# Bragg-peak width of a periodic stack with cumulative thickness errors

The line under comment reads:

> If successive periods have independent Gaussian errors of rms $s$ about $\Lambda$, a long stack has nearly Lorentzian kinematic Bragg peaks of full width at half maximum
> $$\Delta q_m=\frac{q_m^2s^2}{\Lambda}=\frac{4\pi^2m^2s^2}{\Lambda^3},\qquad q_m=\frac{2\pi m}{\Lambda}.$$

The comments are keyed to its phrases. The model is a tungsten-silicon stack with $\Lambda=$ 3 nm and $s=$ 0.03 nm.

## What is being summed

**"Kinematic."** The stack holds $N$ identical tungsten layers in silicon, at depths $z_0,\dots,z_{N-1}$. The thickness errors lie in the silicon spacers, so every tungsten layer has the same scattering amplitude $F(q)$ relative to silicon. Here $q>0$ is the momentum transfer along the stack normal, inside the stack. Absorption, multiple reflection and the scattering from the outer surface and the substrate are left out. The amplitude is then

$$F(q)\sum_{j=0}^{N-1}e^{iqz_j}.$$

Let $I_N(q)$ be the mean of $\left|\sum_j e^{iqz_j}\right|^2$ over an ensemble of stacks. The factor $|F|^2$ is taken as nonzero and constant across a peak, so the peak width is that of $I_N$.

**"Independent errors."** The spacings are $d_j=z_j-z_{j-1}=\Lambda+\varepsilon_j$. The $\varepsilon_j$ are independent, with mean zero and variance $s^2$. An error in one spacer shifts every layer beyond it, which is the meaning of "cumulative".

**Two abbreviations.** Both derivations use

$$\beta(q)=\frac{q^2s^2}{2},\qquad \beta_m=\beta(q_m)=\frac{2\pi^2m^2s^2}{\Lambda^2}.$$

"Nearly Lorentzian" refers to small $\beta_m$, and "long" refers to large $N\beta_m$.

## First derivation: summing over pairs

**"Pair coherence decays": why the exponent is linear in the separation.** For $j>l$,

$$z_j-z_l=(j-l)\Lambda+\varepsilon_{l+1}+\dots+\varepsilon_j .$$

The sum of $n=j-l$ independent Gaussian errors is Gaussian with variance $ns^2$. For a Gaussian variable $X$ of mean zero and variance $V$, completing the square in the integral gives $\langle e^{iqX}\rangle=e^{-q^2V/2}$. Hence

$$\left\langle e^{iq(z_j-z_l)}\right\rangle=e^{iq\Lambda(j-l)}\,e^{-\beta|j-l|}.$$

Exchanging $j$ and $l$ gives the complex conjugate, which accounts for the modulus in the exponent.

**From pairs to one sum.** There are $N$ terms with $j=l$, and $N-n$ pairs at each separation $n\geq1$. A pair and its conjugate together give twice a cosine:

$$I_N=N+2\sum_{n=1}^{N-1}(N-n)\,e^{-n\beta}\cos(nq\Lambda).$$

**"A long stack": taking the limit.** Divide by $N$. Each term contains the factor $1-n/N$, which tends to 1 at fixed $n$. The terms are bounded in size by $e^{-n\beta}$, whose sum converges for $\beta>0$, so the limit may be taken term by term:

$$S(q)=\lim_{N\to\infty}\frac{I_N}{N}=1+2\sum_{n=1}^{\infty}e^{-n\beta}\cos(nq\Lambda).$$

With $\rho=e^{-\beta+iq\Lambda}$ the series is geometric:

$$S=1+2\,\mathrm{Re}\,\frac{\rho}{1-\rho}=\frac{1-|\rho|^2}{|1-\rho|^2}
=\frac{\sinh\beta}{\cosh\beta-\cos q\Lambda}.$$

The half-angle identities turn this into

$$S(q)=\frac{\sinh\beta}{2\left[\sinh^2(\beta/2)+\sin^2(q\Lambda/2)\right]}.$$

**"Nearly Lorentzian": the scaling that produces the shape.** Near order $m$ write $q\Lambda=2\pi m+\beta_m y$, and hold $y$ fixed while $\beta_m$ tends to zero. The loss of coherence per period varies across the peak as

$$\beta(q)=\beta_m\left(1+\frac{\beta_m y}{2\pi m}\right)^2 ,$$

so $\beta/\beta_m\to1$. The numerator of $S$ tends to $\beta_m$. The bracket tends to $\beta_m^2(1+y^2)/4$. Therefore

$$\beta_m S\;\longrightarrow\;\frac{2}{1+y^2}.$$

In terms of the distance $\delta=q-q_m=\beta_my/\Lambda$, the leading form is

$$S\simeq\frac{2\beta_m}{\beta_m^2+\delta^2\Lambda^2}.$$

**"Full width": where the factor 2 goes.** The half-maximum points are $y=\pm1$, or $\delta=\pm\beta_m/\Lambda$. The half width is $q_m^2s^2/(2\Lambda)$, and the full width is

$$\Delta q_m=\frac{2\beta_m}{\Lambda}=\frac{q_m^2s^2}{\Lambda}.$$

The $1/2$ in the Gaussian exponent cancels the 2 that converts half width to full width. Since $q_m$ is proportional to $m$, the width grows as $m^2$.

## Second derivation: growing the stack and finding a complex zero

This route adds one layer at a time. It needs neither the coherence of distant pairs nor a sum over separations.

**The growth step.** Measure distance from the newest layer towards the older ones, and let $B_N$ be the sum of phase factors for $N$ layers. A new layer at spacing $d$ contributes 1 and moves every older layer away by $d$:

$$B_{N+1}=1+e^{iqd}B_N,\qquad B_1=1.$$

Moving the origin changes the phase of $B_N$ but not its modulus, so $I_N=\langle|B_N|^2\rangle$.

**Averaging the growth step.** The new spacing is independent of the older ones, and hence of $B_N$. Let

$$\varphi(q)=\langle e^{iqd}\rangle=e^{iq\Lambda-q^2s^2/2},\qquad b_N=\langle B_N\rangle .$$

The mean amplitude and mean intensity obey

$$b_{N+1}=1+\varphi b_N,\qquad I_{N+1}=I_N+1+2\,\mathrm{Re}(\varphi b_N).$$

The fixed point of the first equation is $b=1/(1-\varphi)$. The difference $b_N-b$ is multiplied by $\varphi$ at each step, and $|\varphi|<1$ for $q>0$ and $s>0$, so $b_N\to b$. The intensity added by each new period therefore tends to

$$G(q)=1+2\,\mathrm{Re}\frac{\varphi}{1-\varphi}=-1+2\,\mathrm{Re}\frac{1}{1-\varphi}.$$

Since the increments converge to $G$, so does their average $I_N/N$.

**Why a peak is tied to a zero.** Since $G\le2/|1-\varphi|$, $G$ can be large only where $\varphi$ is close to 1. Near order $m$ write $\varphi=e^{-w}$ with

$$w(q)=\frac{s^2q^2}{2}-i\Lambda q+2\pi i m .$$

The added $2\pi i m$ leaves $\varphi$ unchanged and makes $w$ small near $q_m$. The expansion

$$\frac{1}{1-e^{-w}}=\frac1w+\frac12+\frac{w}{12}+O(w^3)$$

gives

$$G=2\,\mathrm{Re}\frac1w+\frac{\mathrm{Re}\,w}{6}+O(|w|^3).$$

The constant $-1$ has cancelled, so the leading peak has no constant background.

**Locating the zero.** The equation $w(q)=0$ is quadratic. Its root that tends to $q_m$ as $s\to0$ is

$$q_p=\frac{i\Lambda}{s^2}\left[1-\sqrt{1+\eta}\right],\qquad \eta=\frac{4\pi i m s^2}{\Lambda^2}.$$

With $1-\sqrt{1+\eta}=-\eta/2+\eta^2/8+O(\eta^3)$, the first term gives $2\pi m/\Lambda$. The second gives $-2\pi^2im^2s^2/\Lambda^3$. Thus

$$q_p=q_m-i\gamma+O(s^4),\qquad \gamma=\frac{q_m^2s^2}{2\Lambda}.$$

**From the zero to the line shape.** Expanding the quadratic about its root gives

$$w=(s^2q_p-i\Lambda)(q-q_p)+\frac{s^2}{2}(q-q_p)^2 .$$

Across the peak, $q-q_p$ is of order $\gamma$, which is of order $s^2$. The quadratic term is then smaller than the linear one by a factor of order $s^4$, and the linear coefficient tends to $-i\Lambda$. To leading order, with $\delta=q-q_m$,

$$G\simeq2\,\mathrm{Re}\frac{i}{\Lambda(\delta+i\gamma)}=\frac{2\gamma}{\Lambda(\delta^2+\gamma^2)}.$$

This is a Lorentzian whose half width is the distance of the zero from the real axis. Its full width is $2\gamma=q_m^2s^2/\Lambda$. Substituting $\gamma=\beta_m/\Lambda$ also reproduces the height found by summing pairs.

## What each route assumes

**Shared premises.** Both routes take identical layers, kinematic scattering, an ensemble mean, and independent Gaussian errors with the same $s$ in every period. The Gaussian law is used over its whole range, including its formal tail of negative spacings. Both take $N\to\infty$ at fixed $\beta_m>0$, and then read the shape and width at leading order in small $\beta_m$.

**The pair sum.** This route uses the distribution of the distance between any two layers. Independence enters through the addition of variances, and the Gaussian law enters through the coherence at every separation. All steps stay at real $q$.

**The growth step.** This route uses the independence of a new spacing from the stack already present. The recursion contains the mean phase factor $\varphi$ of a single spacing. The Gaussian form makes the equation for the zero quadratic, and $\varphi$ is continued from real to complex $q$.

## How long is "long"?

**The finite stack.** Hold $\beta=\beta_m$ across the peak and set $x=\delta\Lambda$. Summing the finite pair series gives

$$I_N=\frac{N\sinh\beta}{\cosh\beta-\cos x}-\frac{a\left(1-e^{-N\beta}\cos Nx\right)+b\,e^{-N\beta}\sin Nx}{a^2+b^2},$$

$$a=\cosh\beta\cos x-1,\qquad b=\sinh\beta\sin x .$$

At the centre, $x=0$, the ratio to the long-stack value is

$$\frac{I_N}{NS}=1-\frac{1-e^{-N\beta}}{N\sinh\beta}.$$

For small $\beta$ this approaches 1 when $N\beta\gg1$. The condition for a long stack is therefore

$$N\gg\frac{1}{\beta_m}=\frac{\Lambda^2}{2\pi^2m^2s^2}.$$

It depends on the order: a stack can be long for a high order and short for a low one.

**The first correction to the width.** For small $\beta$ and $x$, with $e^{-N\beta}$ dropped because $N\beta\gg1$,

$$I_N\simeq\frac{2N\beta}{\beta^2+x^2}-\frac{2(\beta^2-x^2)}{(\beta^2+x^2)^2}.$$

Half the central value is $N/\beta-1/\beta^2$. Put $x=\beta(1+\xi)$ with small $\xi$. The first term becomes $(N/\beta)(1-\xi)$, and the second is of order $\xi/\beta^2$, which is smaller than $N\xi/\beta$ by a factor $1/(N\beta)$. Equating the two sides gives $\xi=1/(N\beta)$, and so

$$\Delta q\simeq\frac{q_m^2s^2}{\Lambda}+\frac{2}{N\Lambda}.$$

**The tungsten-silicon model.** The table compares the long-stack law with the half-maximum widths of the finite-stack formula, for $N=$ 100 and $N=$ 5000. Widths and $q_m$ are in nm$^{-1}$.

| $m$ | $q_m$ | $1/\beta_m$ | long-stack law | width, $N=$ 100 | width, $N=$ 5000 |
|---|---|---|---|---|---|
| 1 | 2.09 | 507 | 0.00132 | 0.0191 | 0.00147 |
| 3 | 6.28 | 56.3 | 0.0118 | 0.0249 | 0.0120 |
| 5 | 10.5 | 20.3 | 0.0329 | 0.0419 | 0.0330 |

In first order the shorter stack has a width more than ten times the long-stack value, so its finite length sets the width there. From first to fifth order its width grows by a factor of 2.19, whereas the long-stack law gives 25. In fifth order the longer stack agrees with the law to within one per cent.

The peak width falls towards the long-stack law as layers are added, and the higher orders come close to it with fewer layers. The curves show the half-maximum width of the finite-stack formula divided by $q_m^2s^2/\Lambda$, with $\Lambda=$ 3 nm and $s=$ 0.03 nm held fixed.

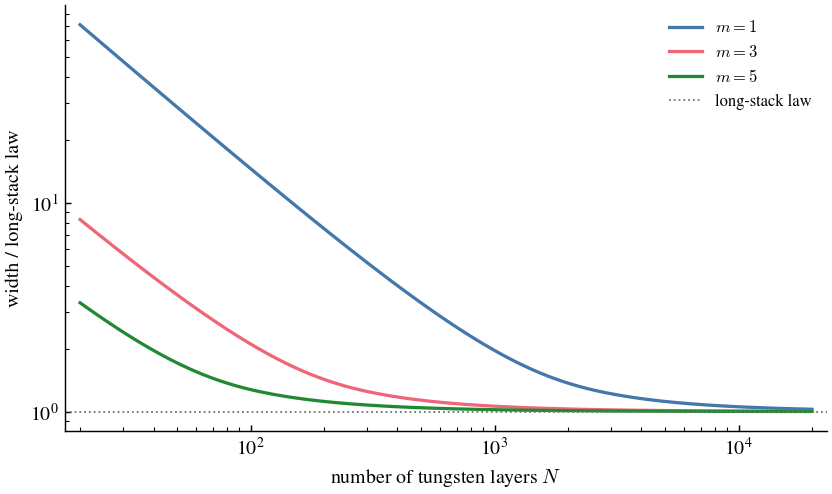

**Reading $s$ from a width.** Where $N\beta_m\gg1$ and $\beta_m\ll1$, inverting the law gives

$$s=\frac{\Lambda^{3/2}\sqrt{\Delta q_m}}{2\pi m}.$$

Applied to the first-order width of the shorter stack, this would return 0.114 nm instead of the 0.03 nm put into the model. The condition on $N\beta_m$ has to be checked before the inversion.

## Two neighbouring points

**Broadening conserves area.** Hold $\beta$ at $\beta_m$ and integrate the cosine series for $S$ over one full interval $-\pi<x<\pi$. Every cosine integrates to zero, leaving

$$\int_{-\pi}^{\pi}S\,dx=2\pi .$$

The area does not depend on $s$. In the Lorentzian limit the height is $2/\beta_m$ and the full width in $x$ is $2\beta_m$, so their product is 4 in every order.

**Errors that do not accumulate.** Suppose instead that $z_j=j\Lambda+u_j$, with independent Gaussian displacements $u_j$ of rms $u$. Two different layers then have a relative displacement of variance $2u^2$ at any separation. Their coherence is the constant $D=e^{-q^2u^2}$, and

$$\frac{I_N}{N}=1-D+\frac{D}{N}\,\frac{\sin^2(Nq\Lambda/2)}{\sin^2(q\Lambda/2)} .$$

The second term is the peak of the perfect stack multiplied by $D$, and the first is a diffuse background. With $D$ held constant across a peak, the width of the second term is that of the perfect stack. The broadening by $q_m^2s^2/\Lambda$ thus comes from the growth of the relative variance with separation.